# Spin correlation matrix and its sum rule: solution key

**Premises and conventions.** A valence bond wavefunction places $N$ electrons in $N$ singly occupied orbitals $\varphi_1,\dots,\varphi_N$ and multiplies the orbital product by a spin function $\Theta$ before antisymmetrisation. Spin $i$ in $\Theta$ is the spin attached to orbital $\varphi_i$. The function $\Theta$ is normalised and is an eigenfunction of $\hat{\mathbf S}^2$ with eigenvalue $S(S+1)$, where $\hat{\mathbf S}=\sum_i\hat{\mathbf s}_i$. Spin operators are in units of $\hbar$. All expectation values are taken over $\Theta$. The spin correlation matrix has the elements

$$C_{ij}=\langle\Theta|\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j|\Theta\rangle .$$

Its diagonal elements are $C_{ii}=\tfrac12(\tfrac12+1)=\tfrac34$. Operators of different spins commute, so $C_{ij}=C_{ji}$, and $\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j$ is Hermitian, so $C_{ij}$ is real.

## (a) Show that $\hat P_{ij}=\tfrac12+2\,\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j$ exchanges spins $i$ and $j$

With $\hat s_\pm=\hat s_x\pm i\hat s_y$, the scalar product for $i\neq j$ is

$$\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j=\hat s_{iz}\hat s_{jz}+\tfrac12\left(\hat s_{i+}\hat s_{j-}+\hat s_{i-}\hat s_{j+}\right).$$

The ladder operators act as $\hat s_+\beta=\alpha$, $\hat s_-\alpha=\beta$, $\hat s_+\alpha=0$ and $\hat s_-\beta=0$. Writing spin $i$ first and spin $j$ second, we obtain

$$\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j\,\alpha\alpha=\tfrac14\alpha\alpha,\qquad
\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j\,\alpha\beta=-\tfrac14\alpha\beta+\tfrac12\beta\alpha,$$

and the two remaining cases follow by interchanging $\alpha$ and $\beta$. Therefore

$$\left(\tfrac12+2\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j\right)\alpha\alpha=\alpha\alpha,\qquad
\left(\tfrac12+2\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j\right)\alpha\beta=\beta\alpha,$$

and likewise for $\beta\beta$ and $\beta\alpha$. The operator exchanges the two spins in all four basis products, hence by linearity in every spin function.

## (b) Find the bounds on $C_{ij}$ and their meaning

Exchanging twice restores the original function, so $\hat P_{ij}^2=1$. Since $\hat P_{ij}$ is Hermitian, its eigenvalues can be only $+1$ and $-1$, and $-1\le\langle\hat P_{ij}\rangle\le1$. Solving the identity of part (a) for the scalar product gives

$$C_{ij}=\tfrac12\langle\hat P_{ij}\rangle-\tfrac14,\qquad\text{hence}\qquad -\tfrac34\le C_{ij}\le\tfrac14\quad(i\ne j).$$

The eigenvalue $+1$ belongs to the symmetric pair functions $\alpha\alpha$, $\beta\beta$ and $(\alpha\beta+\beta\alpha)/\sqrt2$, which form the triplet. The eigenvalue $-1$ belongs to the singlet $(\alpha\beta-\beta\alpha)/\sqrt2$. The projectors on these two subspaces are $\tfrac12(1\pm\hat P_{ij})$, so the probabilities of finding the pair in a triplet or in a singlet are

$$p_T=\tfrac12\left(1+\langle\hat P_{ij}\rangle\right)=\tfrac34+C_{ij},\qquad p_S=\tfrac14-C_{ij}.$$

The lower bound is reached when the pair is purely singlet, and the upper bound when it is purely triplet.

## (c) Derive the sum rule

Squaring the total spin and separating equal from unequal indices gives

$$\hat{\mathbf S}^2=\sum_i\hat{\mathbf s}_i^2+2\sum_{i<j}\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j .$$

The factor 2 arises because each unordered pair occurs twice and its two operators commute. Taking the expectation value, with $\langle\hat{\mathbf S}^2\rangle=S(S+1)$ and $\langle\hat{\mathbf s}_i^2\rangle=\tfrac34$, we find

$$\boxed{\;\sum_{i<j}C_{ij}=\tfrac12\left[S(S+1)-\tfrac34N\right]\;}$$

The right-hand side depends on $N$ and $S$ alone. Changing the coupling scheme at fixed $N$ and $S$ therefore redistributes correlation among the pairs and leaves its total unchanged.

**High-spin check.** For $S=N/2$ the sum is $N(N-1)/8$, which is $\tfrac14$ times the number of pairs. As no element can exceed $\tfrac14$, every off-diagonal element must equal $\tfrac14$.

**Singlets.** For $S=0$ a stronger rule holds. A singlet satisfies $\hat{\mathbf S}\,\Theta=0$, so $\langle\hat{\mathbf s}_i\cdot\hat{\mathbf S}\rangle=0$ for each $i$. Separating the term $j=i$ gives

$$\sum_{j\ne i}C_{ij}=-\tfrac34\qquad(S=0).$$

Each row of the full matrix, diagonal included, then sums to zero.

## (d) Evaluate the matrix for perfect pairing

Let $[i,j]=(\alpha_i\beta_j-\beta_i\alpha_j)/\sqrt2$ denote a normalised singlet pair. A perfect-pairing function is a product of such pairs, multiplied for $S>0$ by $2S$ unpaired $\alpha$ spins.

**Within a pair.** Exchange changes the sign of $[i,j]$, so $\langle\hat P_{ij}\rangle=-1$ and $C_{ij}=-\tfrac34$.

**Between a paired spin and a spin outside its pair.** Let $i$ belong to the pair $[i,k]$ and let $j$ lie outside it. The function factorises as $\Theta=[i,k]\,\Phi$, where $\Phi$ contains spin $j$. Each Cartesian component $a$ then gives a product of expectation values:

$$C_{ij}=\sum_{a=x,y,z}\langle[i,k]|\hat s_{ia}|[i,k]\rangle\,\langle\Phi|\hat s_{ja}|\Phi\rangle .$$

The pair is a singlet, so $(\hat s_{ia}+\hat s_{ka})[i,k]=0$, and the expectation values of $\hat s_{ia}$ and $\hat s_{ka}$ add to zero. Exchange of $i$ and $k$ changes the pair function by a sign alone, so these two expectation values are equal. Both therefore vanish, and $C_{ij}=0$.

**Between two unpaired spins.** Both are $\alpha$, so part (a) gives $C_{ij}=\tfrac14$.

**Check.** With $n$ pairs, $N=2n+2S$. The elements add to

$$-\tfrac34n+\tfrac14\cdot\frac{2S(2S-1)}2=-\tfrac34n+\tfrac12S^2-\tfrac14S .$$

Inserting $N=2n+2S$ in the sum rule gives the same expression.

## (e) Combine the two Kekulé functions of benzene

Number the ring positions 1 to 6. In every pair symbol write the odd position first, which fixes the relative sign:

$$K_1=[1,2][3,4][5,6],\qquad K_2=[3,2][5,4][1,6].$$

**Overlap.** Each function expands into eight spin products with coefficients $\pm1/\sqrt8$. The sign is $(-1)^m$, where $m$ is the number of odd positions carrying $\beta$, and this rule is the same for both functions. A product occurs in $K_1$ and in $K_2$ when all six neighbouring pairs have opposite spins. The two alternating products satisfy this condition, so

$$\Delta=\langle K_1|K_2\rangle=2\cdot\tfrac18=\tfrac14 .$$

**Normalisation.** The in-phase function is $\Theta=(K_1+K_2)/\sqrt{2(1+\Delta)}$.

**Cross terms.** Define $T_{ij}=\langle K_1|\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j|K_2\rangle$. By part (a), the operator is represented by a real symmetric matrix in the basis of spin products. The coefficients of $K_1$ and $K_2$ are real too, so the two cross terms in each expectation value are equal.

- Positions 1 and 2 are paired in $K_1$, so $\hat{\mathbf s}_1\cdot\hat{\mathbf s}_2K_1=-\tfrac34K_1$ and $T_{12}=-\tfrac34\Delta$.
- The same pairing gives $\hat s_{1a}K_1=-\hat s_{2a}K_1$ for each component. Hence $T_{13}=-T_{23}$. Positions 2 and 3 are paired in $K_2$, so $T_{23}=-\tfrac34\Delta$ and $T_{13}=+\tfrac34\Delta$.
- Positions 3 and 4 are paired in $K_1$, so $\hat s_{4a}K_1=-\hat s_{3a}K_1$ and $T_{14}=-T_{13}=-\tfrac34\Delta$.

**Matrix elements.** By part (d), the neighbours 1 and 2 have the diagonal contributions $-\tfrac34$ from $K_1$ and $0$ from $K_2$. The pairs 1,3 and 1,4 are unpaired in both functions and have no diagonal contribution. Thus

$$C_{12}=\frac{-\tfrac34+0+2T_{12}}{2(1+\Delta)}=-\frac{3(1+2\Delta)}{8(1+\Delta)}=-\frac9{20},$$

$$C_{13}=\frac{2T_{13}}{2(1+\Delta)}=\frac{3\Delta}{4(1+\Delta)}=\frac3{20},\qquad
C_{14}=\frac{2T_{14}}{2(1+\Delta)}=-\frac3{20}.$$

Rotation by one position takes $K_1$ to $-K_2$ and $K_2$ to $-K_1$, so it changes $\Theta$ by a sign alone. Elements at equal ring distance are therefore equal, and the three values above determine the whole matrix. The neighbour value in decimals is -0.45.

**Check.** There are six neighbouring pairs, six pairs at distance two and three at distance three:

$$6\left(-\tfrac9{20}\right)+6\left(\tfrac3{20}\right)+3\left(-\tfrac3{20}\right)=-\tfrac94 .$$

The sum rule with $N=6$ and $S=0$ gives $\tfrac12(0-\tfrac92)=-\tfrac94$, in agreement.

## (f) Find the correlation between the terminal carbons of the allyl radical

The model has three $\pi$ electrons in three orbitals, one assigned to each carbon. Carbons 1 and 3 are terminal, and the total spin is $S=\tfrac12$ with $M_S=\tfrac12$. The two pairing structures are

$$A=[1,2]\,\alpha_3=\frac{\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2},\qquad
B=[3,2]\,\alpha_1=\frac{\alpha\beta\alpha-\alpha\alpha\beta}{\sqrt2},$$

with the spins on the right written in the order 1, 2, 3. The one common product is $\alpha\beta\alpha$, so $\langle A|B\rangle=\tfrac12$. Take

$$\Theta=\frac{A+rB}{\sqrt D},\qquad D=1+r^2+2r\cdot\tfrac12=1+r+r^2,$$

where the real amplitude ratio $r$ is an assumed parameter of the model.

**Bonded neighbours.** Since $\hat{\mathbf s}_1\cdot\hat{\mathbf s}_2A=-\tfrac34A$, the contribution of $A$ is $-\tfrac34$ and the two cross terms together give $2r(-\tfrac34)(\tfrac12)=-\tfrac34r$. In $B$ spin 1 lies outside the pair, so part (d) gives zero. Hence

$$C_{12}=-\frac{3(1+r)}{4D}.$$

For carbons 2 and 3 the roles of $A$ and $B$ are reversed. The contribution of $B$ is $-\tfrac34r^2$, the cross terms again give $-\tfrac34r$, and that of $A$ is zero:

$$C_{23}=-\frac{3r(1+r)}{4D}.$$

**Terminal carbons.** For $N=3$ and $S=\tfrac12$ the sum rule reads

$$C_{12}+C_{23}+C_{13}=\tfrac12\left(\tfrac34-\tfrac94\right)=-\tfrac34 .$$

The two neighbour elements add to $-3(1+r)^2/(4D)$, so

$$C_{13}=\frac{3\left[(1+r)^2-D\right]}{4D}=\boxed{\frac{3r}{4(1+r+r^2)}} .$$

**Singlet and triplet character.** Part (b) gives the singlet probability of the terminal pair:

$$p_S=\tfrac14-C_{13}=\frac{(1-r)^2}{4(1+r+r^2)}.$$

For $r=1$ it vanishes. The terminal spins then form a pure triplet, with $C_{13}=\tfrac14$ and $C_{12}=C_{23}=-\tfrac12$. This agrees with symmetry: exchange of spins 1 and 3 interchanges $A$ and $B$, so $A+B$ is symmetric under $\hat P_{13}$.

The spin correlation $C_{ij}$ is plotted for the three pairs of carbons against the amplitude ratio $r$, with $N=3$ and $S=\tfrac12$ held fixed. As $r$ rises from 0 to 1, the two bonded elements approach each other and meet at $-\tfrac12$, while the terminal element grows from zero to the upper bound $\tfrac14$.

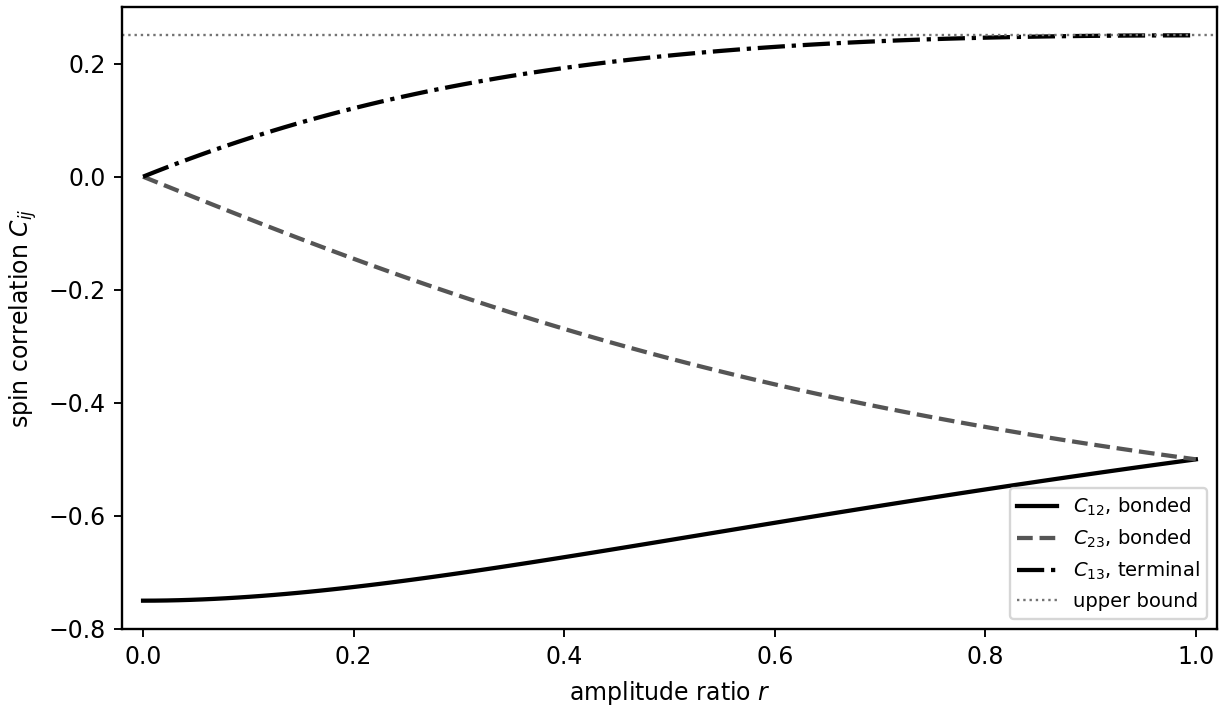

## (g) Numerical illustration: unequal structures in the allyl model

Let the structure with carbons 1 and 2 paired have the larger amplitude, with an assumed ratio $r$ = 0.6. Then $D$ = 1.96, and the formulas of part (f) give:

| Pair of carbons | Element | Value |
|---|---|---|
| 1 and 2, bonded | $C_{12}$ | -0.6122 |
| 2 and 3, bonded | $C_{23}$ | -0.3673 |
| 1 and 3, terminal | $C_{13}$ | 0.2296 |

The unrounded elements add to -0.75, as the sum rule requires. For the terminal pair, part (b) gives the triplet probability $p_T$ = 0.9796 and the singlet probability $p_S$ = 0.0204.

In this model the negative correlation is stronger between carbons 1 and 2 than between carbons 2 and 3, while **the terminal carbons have the positive correlation $C_{13}$ = 0.2296**.